AM-PM conversion by a nonlinear gate capacitance: a one-node model

Model
- A source of amplitude E and angular frequency ω, with its mean at the gate bias, drives the gate node through a resistance R.
- v is the node voltage measured from the bias. The drain and source potentials are fixed, so the gate capacitance depends on v alone.
- A shunt network shorts the node at 2ω and 3ω and is open at dc and at ω. In the steady state no dc current flows, hence v = A cos θ with θ = ωt + φ. One node and one phasor remain.
- Capacitance is differential: C(v) = dQ/dv = C₀ + C₁v + C₂v², with Q(0) = 0.
- φ is the node phase relative to the source; negative φ is a lag. AM-PM conversion is the dependence of φ on the drive amplitude.

Effective capacitance
Integrate C(v) to get the charge:
Q = C₀v + C₁v²/2 + C₂v³/3.
Insert v = A cos θ, with cos²θ = (1 + cos 2θ)/2 and cos³θ = (3 cos θ + cos 3θ)/4:
- at ω: (C₀A + C₂A³/4) cos θ
- at 2ω: (C₁A²/4) cos 2θ
- at 3ω: (C₂A³/12) cos 3θ
The shunt network carries the 2ω and 3ω currents. The fundamental sees
C_eff = C₀ + C₂A²/4.
C₁ drops out of C_eff.

Closed-form solution
Define q₀ = ωRC₀, x = ωRC₂A²/4 and q = q₀ + x = ωRC_eff. Kirchhoff's current law at ω, in phasors with e^(jωt), gives
E = A e^(jφ) (1 + jq).
Modulus and argument:
E = A √(1 + q²), φ = −arctan q.
For C₀ > 0 and C₂ ≥ 0, E rises with A, so each E belongs to one A.

The shift from the small-signal phase −arctan q₀ is, for q₀ > 0 and x ≥ 0,
Δφ = −arctan[ x / (1 + q₀² + q₀x) ].

General small-change statement
Expand in x at fixed q₀:
Δφ = −x/(1 + q₀²) + q₀x²/(1 + q₀²)² + O(x³).
The first term is the general law
Δφ₁ = −(ωRC₂A²/4) / (1 + (ωRC₀)²).
A is the node amplitude, not the source amplitude.

Complementary compensation
Put a compensating capacitor in parallel with the LDMOS gate:
gate: G₀ + G₁v + G₂v²
compensator: P₀ + P₁v + P₂v²
Coefficients add, so C₂ = G₂ + P₂. Two choices differ:
- Mirror about the bias, P(v) = G(−v): C₁ = 0 and C₂ = 2G₂. The 2ω current vanishes, but x is twice that of a constant compensator.
- Opposite curvature, P₂ = −G₂: C₂ = 0. Then φ = −arctan q₀ at every A, whatever P₁ is.
Cancelling the slope of C(v) is not the same as cancelling AM-PM conversion.

Numbers for a model gate
Given: frequency 2 GHz, A = 4 V.
Assumed: R = 5 Ω, G₀ = 5 pF, G₁ = 0.5 pF/V, G₂ = 0.1 pF/V².
Take P₀ = G₀ and P₁ = −G₁ throughout, so that C₀ = 2G₀ in every case. Then q₀ = 0.628 and the small-signal phase is −32.1°.

Phase shift at the same node amplitude:
- P₂ = G₂ (mirror): C_eff − C₀ = 0.800 pF; Δφ = −2.02°; Δφ₁ = −2.06°
- P₂ = 0: C_eff − C₀ = 0.400 pF; Δφ = −1.02°; Δφ₁ = −1.03°
- P₂ = −rG₂ with r = 0.8 assumed: C_eff − C₀ = 0.0800 pF; Δφ = −0.206°; Δφ₁ = −0.206°
- P₂ = −G₂: C_eff − C₀ = 0; Δφ = Δφ₁ = 0

The comparison at the same node amplitude is extended here to a range of A: the closed-form Δφ is plotted for the four choices of P₂, with the frequency fixed at 2 GHz, R = 5 Ω, G₀ = 5 pF, G₂ = 0.1 pF/V² and r = 0.8. The mirror compensator gives the largest added lag at every nonzero amplitude, while opposite curvature, P₂ = −G₂, keeps the shift at zero throughout.

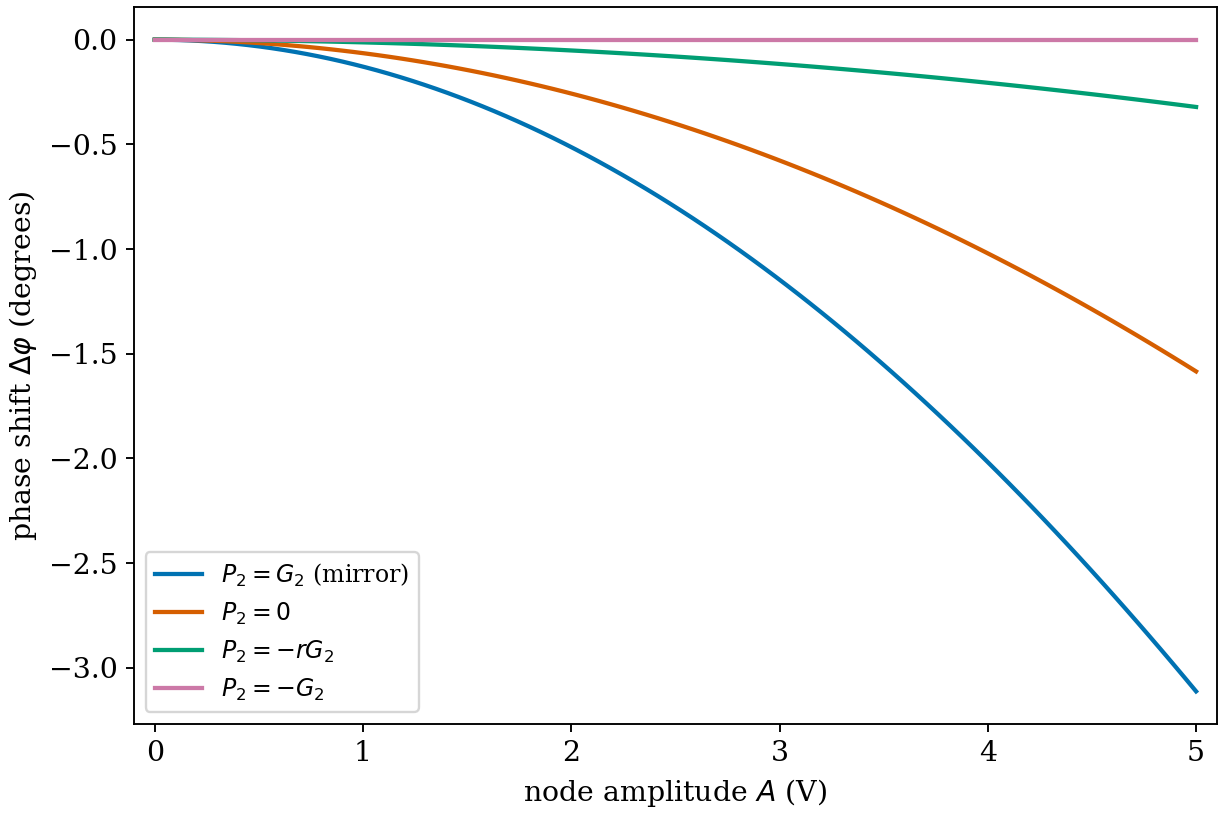

Comparison
In the mirror case the small-change law overstates the magnitude of the shift by 2.31 percent. The quadratic term of the expansion predicts a relative excess of q₀x/(1 + q₀²), which is 2.26 percent.

Slope against source drive
Both φ and E are known as functions of A. Since dx/d ln A = 2x,
dφ/d ln A = −2x/(1 + q²)
d ln E/d ln A = 1 + 2qx/(1 + q²).
Their ratio is
K = dφ/d ln E = −2x/(1 + q² + 2qx).
To first order in x, K = 2Δφ₁: the shift grows as the square of the drive.

One decibel of drive is a change of (ln 10)/20 in ln E. The mirror case needs E = 4.83 V and has a slope of −0.434 degrees per dB. With P₂ = −G₂ the slope is zero.